Itzel and Tevita need the exchange-correlation part of a metal's surface energy. Their test case is a set of thin slabs with aluminium's electron density, the ions smeared into a uniform positive background. They can replace any percentage of the exchange in LDA or PBE by exact exchange, leaving the correlation and the electron density unchanged. Which percentage should they choose? Errors are measured from a reference with exact exchange and correlation based on the random-phase approximation (RPA).

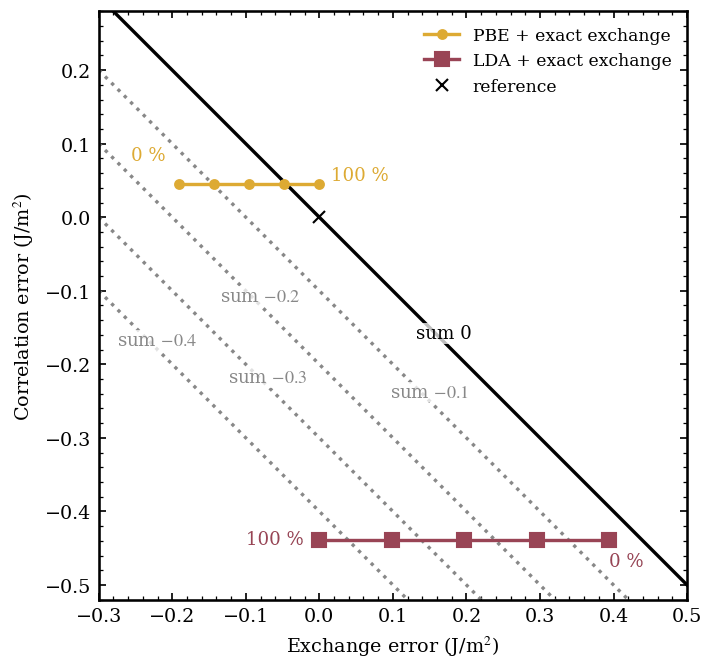

**Itzel:** 100 % for both. Each row then ends directly above or below the cross, with no exchange error left. Both ends are also the closest points to the cross in their rows.

**Tevita:** I read it the other way. For LDA, I'd add no exact exchange at all.

**Itzel:** And keep an exchange error of almost 0.4 J/m²?

**Tevita:** Yes, because we need the total. Follow the red squares from right to left and count the dotted lines you cross.

**Itzel:** All four. So the total error grows from about −0.05 to beyond −0.4 J/m², while the exchange gets better at every step.

**Tevita:** The positive exchange error was cancelling most of the negative correlation error. Exact exchange removes the first and leaves the second.

**Itzel:** Then distance from the cross is the wrong measure for our purpose. Anywhere on the black line, the two errors add to zero. That settles LDA: stay at 0 %. But the yellow row starts on the left, so there exact exchange should help.

**Tevita:** Up to a point. Each dot adds another 25 %. Which one would you take?

**Itzel:** The one sitting on the black line. The next dot overshoots: its exchange is exact, but PBE's small positive correlation error has nothing left to cancel it.

**Tevita:** Compare that last yellow dot with the 0 % red square. One lies above the black line, the other below it.

**Itzel:** By about the same amount! So PBE correlation with fully exact exchange gives no better total than plain LDA, though both of its parts are far better.

**Tevita:** How finely should we tune our percentage?

**Itzel:** The yellow row spans 0.19 J/m², so 1 % of exact exchange shifts the total by about 0.002 J/m². If the reference moved by 0.01 J/m², our best setting would move by about 5 percentage points. Slab thickness and numerical settings can matter at that level, and the reference itself lacks some correlation beyond RPA. I wouldn't tune more finely than the dots.

**Tevita:** So for the total at this surface, we use PBE with the percentage you picked. If we're tied to LDA correlation, we add none.

**Itzel:** And if someone wants the exchange energy by itself, my 100 % is right. For another metal or a curved surface, we'd have to find the crossing again.